# Edge roughness from Poisson events smoothed by Gaussian blur

A resist edge wanders because a finite number of random events has to define it. This guide derives how far it wanders and over what distance along the line the wandering is correlated. At each **Predict** prompt, write down your answer before reading on.

## Premises and conventions

The $y$ axis runs along the nominal edge at $x=0$, and $x$ increases towards higher acid density. The line is infinitely long, and its mean properties do not depend on $y$.

1. **Independent events.** Acid-forming events are a Poisson process in the film. Each event contributes the same amount of acid, counted as one unit.
2. **Summation through the film.** The edge responds to acid summed over the film thickness. Counts at different depths are independent Poisson numbers, and a sum of such numbers is again Poisson. The summed events therefore form a Poisson process in the plane, with a mean areal density $n(x)$.
3. **Density near the edge.** We write
$$n(x)=N\,[1+f(x)],\qquad f(-x)=-f(x),\qquad |f(x)|\le 1 .$$
Here $N$ is the areal density at the edge, and $f$ describes the odd variation around it.
4. **Blur.** Each event is spread laterally by the normalised Gaussian
$$g(x,y)=\frac{1}{2\pi s^2}\exp\!\left(-\frac{x^2+y^2}{2s^2}\right),$$
where $s$ is the standard deviation along each axis.
5. **Threshold.** The developed edge $x_e(y)$ is the contour on which the blurred acid density equals $N$, followed continuously from $x=0$.
6. **Small fluctuations.** The edge displacement is calculated to first order in the acid fluctuation.

With events at positions $\mathbf r_i$, the blurred acid density is
$$A(\mathbf r)=\sum_i g(\mathbf r-\mathbf r_i).$$

## Step 1: the mean profile

Divide the plane into small cells of area $a$. Cell $j$, at $\mathbf r_j$, holds a Poisson count $n_j$ with mean $n(x_j)a$. Then $A(\mathbf r)=\sum_j n_j\,g(\mathbf r-\mathbf r_j)$, and as $a\to0$ its mean becomes
$$\bar A(x)=\int n(x')\,g(\mathbf r-\mathbf r')\,d^2r' .$$

**Predict:** what is $\bar A$ at $x=0$?

At $x=0$ the kernel is even in $x'$, while $f(x')$ is odd. The term containing $f$ integrates to zero, so $\bar A(0)=N$. The mean profile thus meets the threshold at the nominal edge.

The slope does depend on $f$. Define the blurred log-slope
$$K=\left.\frac{d\ln\bar A}{dx}\right|_{x=0}=\frac{\bar A'(0)}{N},\qquad K>0 .$$
Integrating the kernel over $y'$ leaves a one-dimensional Gaussian. Its derivative with respect to $x$, taken at $x=0$, is the same Gaussian times $x'/s^2$. Hence
$$K=\frac{1}{s^2}\int_{-\infty}^{\infty}x' f(x')\,\frac{e^{-x'^2/(2s^2)}}{\sqrt{2\pi}\,s}\,dx' .$$
The constant part of $n$ has dropped out because $x'$ is odd.

## Step 2: from acid noise to edge displacement

Split the acid density into its mean and its fluctuation, $A=\bar A+\delta A$. The edge condition is
$$\bar A(x_e)+\delta A(x_e,y)=N .$$

**Predict:** if there is excess acid at the nominal edge, which way does the contour move?

Expand both terms about $x=0$:
$$N+NKx_e+\delta A(0,y)+x_e\,\partial_x\delta A(0,y)+\dots=N .$$
Since $x_e$ is itself of first order in the fluctuation, the product $x_e\,\partial_x\delta A$ is of second order. Premise 6 removes it, leaving
$$x_e(y)=-\frac{\delta A(0,y)}{NK}.$$
Excess acid moves the contour towards negative $x$, where the mean acid density is lower. A steeper profile turns the same acid noise into a smaller displacement.

## Step 3: the covariance of the acid density

We need $\delta A$ at two points on the nominal edge, $\mathbf r_1=(0,y_1)$ and $\mathbf r_2=(0,y_2)$.

**Predict:** which cells contribute to the covariance between them?

Counts in different cells are independent, so their cross terms vanish. Each cell contributes through its own variance, which for a Poisson count equals its mean $n(x_j)a$. As $a\to0$,
$$\langle\delta A(\mathbf r_1)\,\delta A(\mathbf r_2)\rangle=\int n(x')\,g(\mathbf r_1-\mathbf r')\,g(\mathbf r_2-\mathbf r')\,d^2r' .$$
The covariance comes from events whose blur reaches both points.

Let $y=y_1-y_2$ and $Y=(y_1+y_2)/2$. Completing the square gives
$$(y_1-y')^2+(y_2-y')^2=2(y'-Y)^2+\frac{y^2}{2},$$
so the product of kernels is
$$g(\mathbf r_1-\mathbf r')\,g(\mathbf r_2-\mathbf r')=\frac{e^{-y^2/(4s^2)}}{4\pi^2s^4}\exp\!\left[-\frac{x'^2+(y'-Y)^2}{s^2}\right].$$

**Predict:** does the variation $f(x')$ change the integral?

It does not. The product is even in $x'$, so the odd function $f$ integrates to zero. The constant density $N$ remains, and
$$\int\exp\!\left[-\frac{x'^2+(y'-Y)^2}{s^2}\right]dx'\,dy'=\pi s^2 .$$
Therefore
$$\langle\delta A(0,y_1)\,\delta A(0,y_2)\rangle=\frac{N}{4\pi s^2}\,e^{-y^2/(4s^2)} .$$

## Step 4: the edge roughness

Step 2 gives one factor $-1/(NK)$ for each edge displacement. Multiplying the acid covariance by $1/(NK)^2$ yields
$$\boxed{\;\langle x_e(y_1)\,x_e(y_2)\rangle=\sigma_x^2\,e^{-y^2/(4s^2)},\qquad \sigma_x^2=\frac{1}{4\pi N s^2K^2}\;}$$

The mean edge position is zero at this order because $\langle\delta A\rangle=0$, so $\sigma_x$ is the standard deviation of one edge.

**Check the units.** $N$ is an inverse area, $s^2$ an area and $K^2$ an inverse area. The right side of $\sigma_x^2$ is an area, as required.

**Read the correlation.** The covariance falls to $1/e$ of its value at zero separation when $y=2s$. The exponent contains $4s^2$ because two blur kernels, each of variance $s^2$, have to overlap.

## Step 5: how large is the neglected product?

The dropped term $x_e\,\partial_x\delta A$ competes with the retained term $NKx_e$. Their ratio is $\partial_x\delta A/(NK)$, so we need the variance of the slope fluctuation. Differentiating the kernel multiplies it by $-x/s^2$ in centred coordinates, and the argument of Step 3 gives
$$\langle(\partial_x\delta A)^2\rangle=N\int\frac{x^2}{s^4}\,g^2\,dx\,dy=\frac{N}{8\pi s^4}.$$
Again $f$ drops out, because $x^2g^2$ is even. Dividing by $(NK)^2$ and taking the square root gives the root-mean-square ratio
$$\rho=\frac{\sigma_x}{\sqrt2\,s}.$$
Neglecting this product thus requires an edge deviation small compared with $\sqrt2\,s$.

## Step 6: a sinusoidal line pattern

For equal lines and spaces of pitch $p$, take
$$f(x)=m\sin(qx),\qquad q=\frac{2\pi}{p},\qquad 0<m\le1 .$$
This function is odd, so it satisfies premise 3. Convolution with the Gaussian multiplies a sinusoid of wavenumber $q$ by $e^{-q^2s^2/2}$. Hence
$$\bar A(x)=N\left[1+m\,e^{-q^2s^2/2}\sin(qx)\right],\qquad K=mq\,e^{-q^2s^2/2}.$$

**Predict:** at fixed $N$, $m$ and $p$, does more blur make the edge smoother?

Substitute $K$ into the result and set $u=q^2s^2$:
$$\sigma_x^2=\frac{1}{4\pi N m^2}\,\frac{e^u}{u},\qquad \frac{d}{du}\frac{e^u}{u}=\frac{e^u(u-1)}{u^2}.$$
The derivative is negative for $u<1$ and positive for $u>1$. The roughness therefore has a minimum at $u=1$, or $s=p/(2\pi)$. Below this blur, better averaging wins; above it, the loss of slope wins.

## Numerical illustration: a thin EUV film with reduced absorption

Consider a model film of thickness $t=$ 20 nm, exposed at a wavelength of 13.5 nm. The pattern has a pitch of 32 nm, and the dose entering the film at the nominal edge is 0.03 J/cm². The remaining parameters are assumed:

| Assumed parameter | Value |
|---|---|
| reduced absorption coefficient $\alpha$ | 0.004 nm⁻¹ |
| reference absorption coefficient | 0.006 nm⁻¹ |
| probability $\eta$ that an absorbed photon causes one event | 0.5 |
| event-density contrast $m$ | 0.8 |
| lateral blur $s$ | 4 nm |

Photons arrive as a Poisson process, travel straight down and are not reflected at the bottom of the film. By the Beer–Lambert law, a photon is absorbed with probability $1-e^{-\alpha t}$. Independent selection of Poisson events leaves a Poisson process, so
$$N=\eta\,\Phi\,(1-e^{-\alpha t}),\qquad \Phi=\frac{D\lambda}{hc},$$
where $D$ is the dose at the edge, $\lambda$ the wavelength and $\Phi$ the photon fluence.

**Event density.** The photon fluence is 20.4 nm⁻². The film absorbs a fraction 0.0769 of it, which leaves $N=$ 0.784 nm⁻².

**Blurred log-slope.** The sinusoidal formula gives $K=$ 0.115 nm⁻¹.

**Predict:** is the edge deviation larger or smaller than the blur $s$?

**Edge roughness.** The boxed result gives
$$\sigma_x=\frac{1}{2sK\sqrt{\pi N}},$$
which is 0.690 nm, smaller than the blur. The three-sigma roughness is 2.07 nm, and the edge covariance falls to $1/e$ at a separation of 8 nm.

**Check of the expansion.** The ratio from Step 5 is $\rho=$ 0.122. The curvature of the sine adds a relative correction of magnitude $(q\sigma_x)^2/6$ at a displacement of $\sigma_x$, from the next term of its Taylor series; here this is 0.00306.

**Cost of reduced absorption.** With the reference absorption and all other parameters unchanged, $\sigma_x$ would be 0.569 nm. Reducing the absorption multiplies the roughness by 1.21, because fewer events define the edge. Since $N$ is proportional to dose, the reduced-absorption film would need 0.0441 J/cm² to recover the reference roughness.

Does the blur that gives the smoothest edge change when the absorption is reduced? The plot shows $\sigma_x$ against $s$ for both absorption coefficients, with the pitch fixed at 32 nm, the dose at 0.03 J/cm², and the wavelength, film thickness, $\eta$ and $m$ also kept at their values above. The reduced-absorption curve lies higher throughout, but both have their minimum at the same blur, $s=p/(2\pi)=$ 5.09 nm.

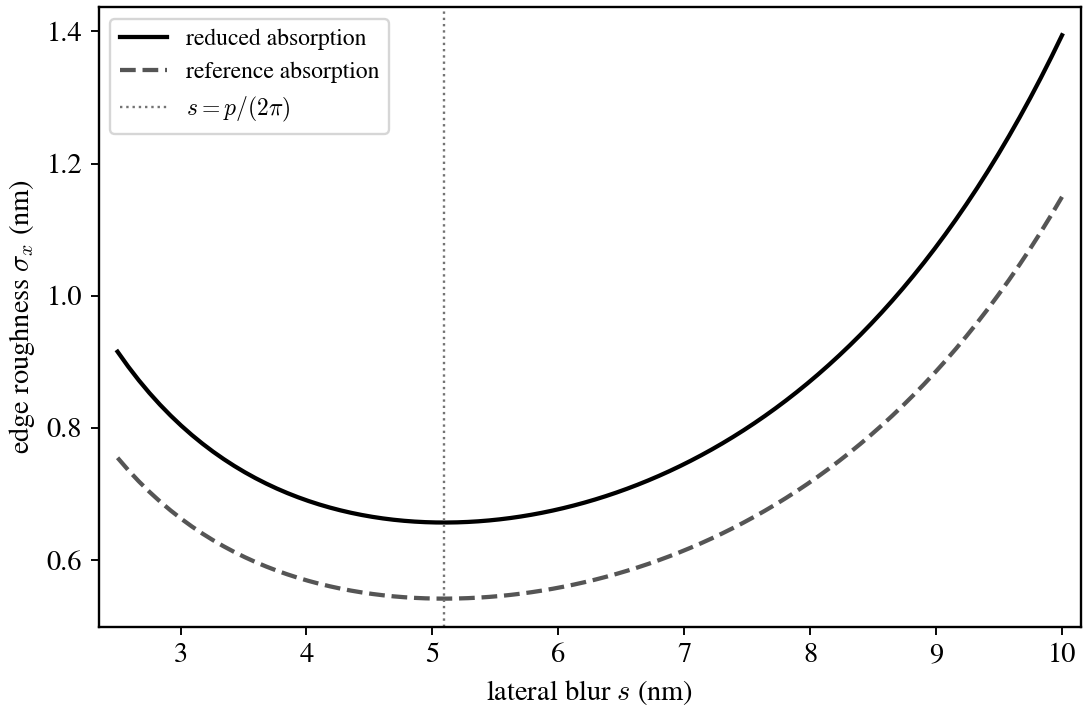

These values belong to the model film and follow from its assumed parameters.